Removal rate from power-law repassivation between asperity contacts

A metal surface under a polishing pad is stripped of its protective film at each asperity contact and passivates again until the next one. The removal rate follows from the charge that passes between two contacts.

1. Premises and conventions

P1. Consider a flat surface patch that holds many metal atoms. Current densities and thicknesses are averages over this patch.

P2. Asperities touch the patch at equal intervals T. A contact has zero duration and restores the same bare state each time. The time t runs from the latest contact, so 0 ≤ t < T.

P3. Between contacts the oxidation current density of the metal is

i(t) = i₀ (1 + t/t₀)^(−n), with i₀ > 0, t₀ > 0, n > 0. (1)

Oxidation current counts as positive. The reduction of the oxidant in the slurry is a separate partial current and is not subtracted. The parameters i₀, t₀ and n are the same in every interval.

P4. Each oxidised metal atom gives up z electrons, and the whole of i(t) comes from this oxidation.

P5. Every atom oxidised in an interval leaves the patch, either dissolved during the interval or carried off with the film at the contact that ends it. No unoxidised metal is removed.

P6. The metal has molar volume Vm. F is the Faraday constant, ln is the natural logarithm, and R is the removed metal thickness per unit time, averaged over a long run.

2. From charge to thickness

In a time dt the charge per area is i dt.
Division by F gives the moles of electrons per area, i dt/F.
Division by z gives the moles of oxidised metal per area, i dt/(zF), by P4.
Multiplication by Vm gives the volume of metal per area, which is a thickness:

dh = (Vm/(zF)) i(t) dt. (2)

By P5 this thickness is lost from the patch by the end of the interval. It is a thickness of metal, so the density of the film does not enter.

3. The integral over one interval

Insert (1) in (2) and integrate from 0 to T:

h = (Vm i₀/(zF)) ∫ (1 + t/t₀)^(−n) dt, t from 0 to T.

Substitute u = 1 + t/t₀. Then dt = t₀ du, and u runs from 1 to 1 + T/t₀:

h = (Vm i₀ t₀/(zF)) ∫ u^(−n) du, u from 1 to 1 + T/t₀.

For n ≠ 1 an antiderivative of u^(−n) is u^(1−n)/(1 − n). At the lower limit u^(1−n) = 1. Hence

h = [Vm i₀ t₀/(zF(1 − n))] [(1 + T/t₀)^(1−n) − 1]. (3)

For n > 1 both 1 − n and the second bracket are negative, so h is positive on both sides of n = 1.

4. From one interval to the rate

Let a run last NT + s, with N whole intervals and a remainder 0 ≤ s < T. The oxidised thickness is Nh + h_s, where h_s belongs to the remainder and 0 ≤ h_s < h. The average rate is

(Nh + h_s)/(NT + s) = (h + h_s/N)/(T + s/N).

Both h_s/N and s/N tend to zero as N grows, because h_s and s are bounded. The rate therefore tends to h/T, whatever the remainder. The part of h_s still in the film at the end of the run drops out for the same reason. With (3),

R = [Vm i₀ t₀/(zFT(1 − n))] [(1 + T/t₀)^(1−n) − 1], n ≠ 1. (4)

This is the removal law.

5. Scaled form

Define

x = T/t₀,
R₀ = Vm i₀/(zF),
g(x) = (1 + x)^(−n),
f(x) = [(1 + x)^(1−n) − 1]/[(1 − n)x].

Then

R = R₀ f(x). (5)

R₀ has the unit (m³/mol)(A/m²)/(C/mol) = m/s. It is the rate of a surface that carries the bare current i₀ at all times. The function g(x) is i(T)/i₀, the fraction of the bare current left at the end of the interval. The function f(x) is the mean current density over the interval divided by i₀.

The case n = 1. Put ε = 1 − n. Since (1 + x)^ε = exp[ε ln(1 + x)] = 1 + ε ln(1 + x) + O(ε²), the limit ε → 0 gives

f(x) = ln(1 + x)/x, n = 1. (6)

Direct integration of 1/u from 1 to 1 + x gives the same function, so R is continuous in n.

6. Short intervals

For x → 0 the binomial series is

(1 + x)^(1−n) = 1 + (1 − n)x − n(1 − n)x²/2 + O(x³).

Subtract 1 and divide by (1 − n)x:

f(x) = 1 − nx/2 + O(x²). (7)

The rate tends to R₀ as the contacts become more frequent. The first loss is linear in T.

7. Long intervals

Case 0 < n < 1. Take x^(1−n) out of the bracket:

f(x) = [x^(−n)/(1 − n)] [(1 + 1/x)^(1−n) − x^(−(1−n))].

As x → ∞ the first term in the second bracket tends to 1 and the second term to 0. Hence

R → [R₀/(1 − n)] (t₀/T)^n, so R scales as T^(−n). (8)

The charge per interval grows without bound as T^(1−n), and division by T leaves T^(−n).

Case n > 1. Reverse both signs:

f(x) = [1 − (1 + x)^(−(n−1))]/[(n − 1)x].

The numerator tends to 1, so

R → [R₀/(n − 1)] (t₀/T), so R scales as 1/T. (9)

Here the thickness per interval saturates at R₀t₀/(n − 1). Each contact releases a fixed amount of metal, and the rate counts contacts.

Case n = 1. From (6), with ln(1 + x) − ln x = ln(1 + 1/x) → 0,

R → R₀ (t₀/T) ln(T/t₀).

Condition on T. In the bracket, (8) drops x^(−(1−n)) and replaces (1 + 1/x)^(1−n) by 1. In the numerator, (9) drops (1 + x)^(−(n−1)) beside 1. For both steps it is sufficient that T ≫ t₀ and (T/t₀)^|1−n| ≫ 1.

8. Local exponent

Let m = −d ln R/d ln T. Write f = H/x, where

H(x) = ∫ (1 + y)^(−n) dy, y from 0 to x.

Then dH/dx = g, and

d ln f/d ln x = xg/H − 1 = g/f − 1.

Since R₀ does not depend on T,

m = 1 − g(x)/f(x). (10)

In words, m is one minus the ratio of the final current to the mean current.

Bounds. The current falls throughout the interval, so its final value lies below its mean: 0 < g < f. Therefore 0 < m < 1, and R decreases as T increases.

For 0 < n < 1 a sharper bound follows. Since (1 + x)^(1−n) = (1 + x)g and g < 1,

(1 − n)x f = (1 + x)g − 1 = xg − (1 − g) < xg.

Thus g/f > 1 − n, and (10) gives

0 < m < n for 0 < n < 1. (11)

The same inequality gives f < g/(1 − n) < x^(−n)/(1 − n). The long-interval form (8) therefore lies above the full rate (4) at every finite T.

9. Dependence on sliding speed

Add one premise: along the sliding direction the asperities that touch the patch have spacing λ, and λ, i₀, t₀ and n do not depend on the sliding speed v. Then T = λ/v, so d ln T = −d ln v and

d ln R/d ln v = m. (12)

By (8) and (9) the long-interval laws become R ∝ v^n for 0 < n < 1 and R ∝ v for n > 1. By (7) the rate tends to R₀ at high speed and no longer depends on v.

10. Closed form for n = 1/2

Set n = 1/2 and s = √(1 + x), where s now denotes this root. Then x = s² − 1 = (s − 1)(s + 1), and

f = 2(s − 1)/x = 2/(1 + s).

So

R = 2R₀/[1 + √(1 + T/t₀)]. (13)

With g = 1/s, equation (10) gives

m = 1 − (1 + s)/(2s) = (s − 1)/(2s). (14)

This lies below 1/2, in agreement with (11).

Half of the thickness is oxidised by a time t_h. Set H(t_h/t₀) = H(x)/2 with H(y) = 2[√(1 + y) − 1]:

√(1 + t_h/t₀) − 1 = (s − 1)/2,

t_h = t₀ {[(1 + s)/2]² − 1}. (15)

Because the current falls with time, t_h lies before the middle of the interval.

11. Numerical illustration

Take a model wiring metal with contact interval T = 0.2 ms and exponent n = 0.5. The remaining parameters are assumed:

t₀ = 0.01 ms
i₀ = 500 A/m²
Vm = 7 cm³/mol
z = 2

The results belong to this model.

Scaled interval: x = T/t₀ = 20, and s = √(1 + x) = 4.58.

Bare-surface rate: R₀ = Vm i₀/(zF) = 18.1 nm/s.

Removal rate from (4), or equally from (13):

R = 6.50 nm/s,

which is 390 nm in one minute. Repassivation reduces the rate to the fraction f = 0.358 of R₀.

Thickness per interval: h = RT = 0.00130 nm. A cube with the volume of one atom, Vm/N_A with N_A the Avogadro constant, has the edge 0.227 nm. The thickness h is the fraction 0.00574 of this edge. It is therefore an average over the patch, as P1 states, and corresponds to the loss of part of one atomic layer per contact.

Timing: by (15), half of h is oxidised within t_h = 0.0679 ms of the contact.

Long-interval form: (8) gives 8.11 nm/s, which is 24.8 percent above the full result. At this T the subtracted 1 in (4) still matters.

The gap between the long-interval form (8) and the full rate (4) narrows as T grows. Both are plotted against T on logarithmic axes, with n = 0.5, t₀ = 0.01 ms, i₀ = 500 A/m², Vm = 7 cm³/mol and z = 2 held fixed; the vertical line marks the model interval of 0.2 ms. Towards short intervals the full rate levels off at R₀, the horizontal line, while (8) rises past it.

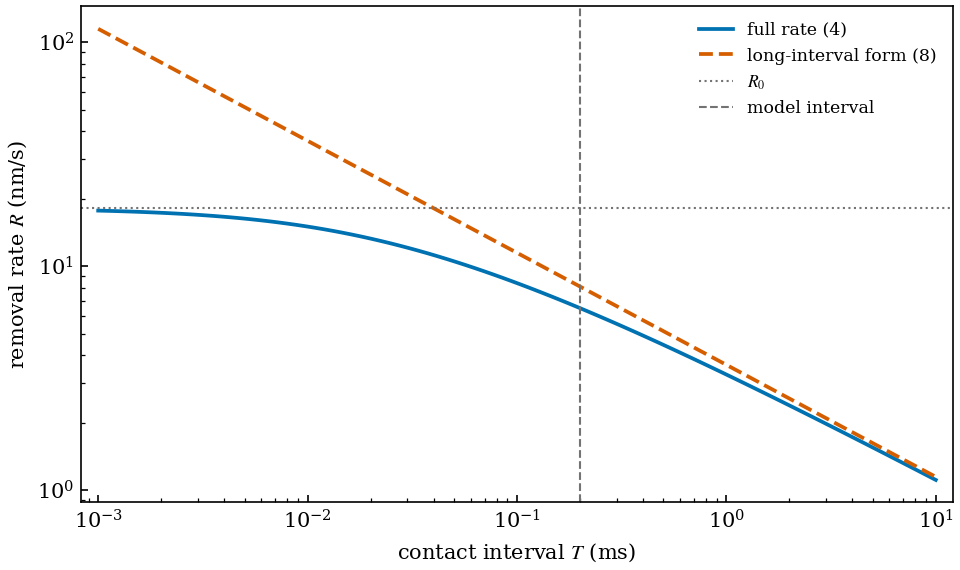

Speed: (14) gives the local exponent m = 0.391. Under the premise of section 9, doubling the sliding speed halves T and raises R by the factor 1.29, to 8.40 nm/s. The long-interval law v^(1/2) would give the factor √2 = 1.41.